# Locating a grating from absorbed photons: the assumption of undisplaced records

## Statement

Photons are absorbed along the coordinate $x$, which runs across the lines of a grating, as a Poisson process of density

$$\lambda(x)=n_0\,[1+V\cos k(x-x_0)],\qquad k=\frac{2\pi}{p}. \tag{1}$$

Here $n_0$ is the mean number absorbed per unit length in $x$, for a fixed line length and film thickness. The grating extends over the whole axis, and $n_0$, the pitch $p$ and the visibility $0<V<1$ are known. The position $x_0$ is estimated from a fixed window of width $p$, which holds $N=n_0p$ absorptions on average. Since $x_0$ is defined modulo $p$, an estimate is called unbiased if its mean equals $x_0$ throughout an open interval shorter than $p$.

With $s=\sqrt{1-V^2}$, an unbiased estimate $\hat x_0$ made from the absorption positions obeys the Cramér–Rao bound

$$\operatorname{Var}\hat x_0\ge B_0=\frac{p}{4\pi^2n_0(1-s)}. \tag{2}$$

The assumption examined here is that **each photon is recorded at the point where it is absorbed**. To drop it, let each photon leave one mark, which models an acid molecule after diffusion. The mark is displaced along $x$ by a Gaussian variable of zero mean and known standard deviation $\sigma$. The displacements are independent of one another, of the absorption points and of $x_0$. For an unbiased estimate made from the marks in the window, the bound becomes

$$B_\sigma=\frac{p}{4\pi^2n_0(1-s_\sigma)},\qquad s_\sigma=\sqrt{1-V^2e^{-\varepsilon}},\qquad \varepsilon=k^2\sigma^2. \tag{3}$$

At fixed $V$, the first correction is

$$\frac{B_\sigma}{B_0}=1+\frac{1+s}{2s}\,\varepsilon+O(\varepsilon^2). \tag{4}$$

For an ArF immersion grating with $p$ = 80 nm and $V$ = 0.7, and an assumed $\sigma$ = 5 nm, this term raises the model's variance bound by 18.5 %. The full increase from (3) is 19.9 %.

## Where the assumption enters

For recorded points $x_i$ that form a Poisson process of density $\lambda$, the log-likelihood is, up to a term independent of $x_0$,

$$\ln L=\sum_i\ln\lambda(x_i)-\int_0^p\lambda\,dx. \tag{5}$$

The assumption enters here, when the absorption density (1) is used as the density of the recorded points.

The integral in (5) equals $N$ and does not depend on $x_0$. By Campbell's theorem, the score $\partial\ln L/\partial x_0$ has zero mean, and its variance, the Fisher information, is

$$J=\int_0^p\frac{(\partial\lambda/\partial x_0)^2}{\lambda}\,dx=\frac{Nk^2}{2\pi}\int_0^{2\pi}\frac{V^2\sin^2\theta}{1+V\cos\theta}\,d\theta, \tag{6}$$

with $\theta=k(x-x_0)$. The integrand splits as

$$\frac{V^2\sin^2\theta}{1+V\cos\theta}=1-V\cos\theta-\frac{s^2}{1+V\cos\theta}.$$

Over a period, $\cos\theta$ averages to zero and $1/(1+V\cos\theta)$ averages to $1/s$, so $J=Nk^2(1-s)$. The density is positive and smooth in $x_0$, and the window is fixed, so the Cramér–Rao inequality $\operatorname{Var}\hat x_0\ge1/J$ applies. This proves (2).

Suppose a resist process acts on these points through random steps whose law, given the points, does not depend on $x_0$. The joint likelihood of the points and the process outcome is $L$ times a factor independent of $x_0$, so the joint score equals the score of the points alone. An unbiased pattern position produced by such a process is an estimate made from these joint data and therefore obeys (2) as well.

## Derivation of the correction

By the displacement theorem, independently displaced points of a Poisson process again form a Poisson process. Its density is the convolution of (1) with the displacement distribution:

$$\lambda_\sigma(x)=\int_{-\infty}^{\infty}\lambda(x-u)\,\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,du=n_0\left[1+Ve^{-\varepsilon/2}\cos k(x-x_0)\right].$$

This includes marks that enter the window from neighbouring periods. The density has the form (1) with $V$ replaced by $Ve^{-\varepsilon/2}$, so (5) and (6) hold with the same replacement, which proves (3).

Using $1-s=V^2/(1+s)$ and $1-s_\sigma=V^2e^{-\varepsilon}/(1+s_\sigma)$ gives

$$\frac{B_\sigma}{B_0}=\frac{1-s}{1-s_\sigma}=e^{\varepsilon}\,\frac{1+s_\sigma}{1+s}. \tag{7}$$

For $\sigma>0$ both factors on the right exceed 1. Thus (2) remains a valid inequality for the marks, and (3) is a stronger one.

To first order, $e^\varepsilon=1+\varepsilon$ and $s_\sigma=s+V^2\varepsilon/(2s)$. The coefficient of $\varepsilon$ in (7) is therefore

$$1+\frac{V^2}{2s(1+s)}=1+\frac{1-s}{2s}=\frac{1+s}{2s},$$

which proves (4). Since $B_0=1/[Nk^2(1-s)]$, the correction can also be written as an added variance:

$$B_\sigma-B_0=C\,\frac{\sigma^2}{N}+O(\sigma^4),\qquad C=\frac{1+s}{2s(1-s)}. \tag{8}$$

## Size for the ArF immersion grating

At $V$ = 0.7, $s$ = 0.714, the coefficient in (4) is 1.20, and $C$ = 4.20. An assumed $n_0$ = 100 nm⁻¹ gives $N$ = 8000 and $\sqrt{B_0}$ = 0.266 nm. The table gives the model's results for three assumed displacement widths; its percentages do not depend on $n_0$.

| $\sigma$ (nm) | $\varepsilon$ | First-order increase of the variance bound (%) | Full increase (%) | $\sqrt{B_\sigma}$ (nm) |
|---|---|---|---|---|
| 2 | 0.0247 | 2.96 | 3.00 | 0.270 |
| 5 | 0.154 | 18.5 | 19.9 | 0.292 |
| 10 | 0.617 | 74.0 | 101 | 0.377 |

In each row the first-order term falls short of the full increase, and the shortfall grows from row to row. Because $B_\sigma\propto1/n_0$, restoring the bound $B_0$ at $\sigma$ = 5 nm takes 19.9 % more absorbed photons.

By (7), the variance bound doubles when $s_\sigma=(1+s)/2$, that is, when $e^\varepsilon=4(1+s)/(3+s)$. The corresponding width is

$$\sigma_{\mathrm d}=\frac{p}{2\pi}\sqrt{\ln\frac{4(1+s)}{3+s}},$$

which for this grating is 9.97 nm.

The plot below shows the increase of the variance bound against $\sigma$ at $p$ = 80 nm and $V$ = 0.7, from the full result (3) and from the first-order term in (4). The two agree for small displacements, but the first-order term falls increasingly short as $\sigma$ grows. At $\sigma_{\mathrm d}$, where the full bound has doubled, it gives an increase of only 73.6 %.

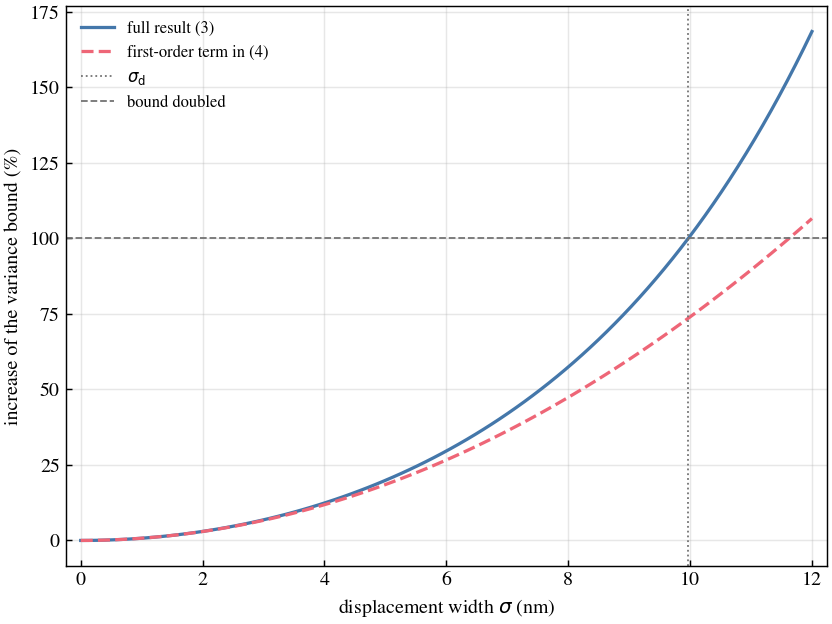

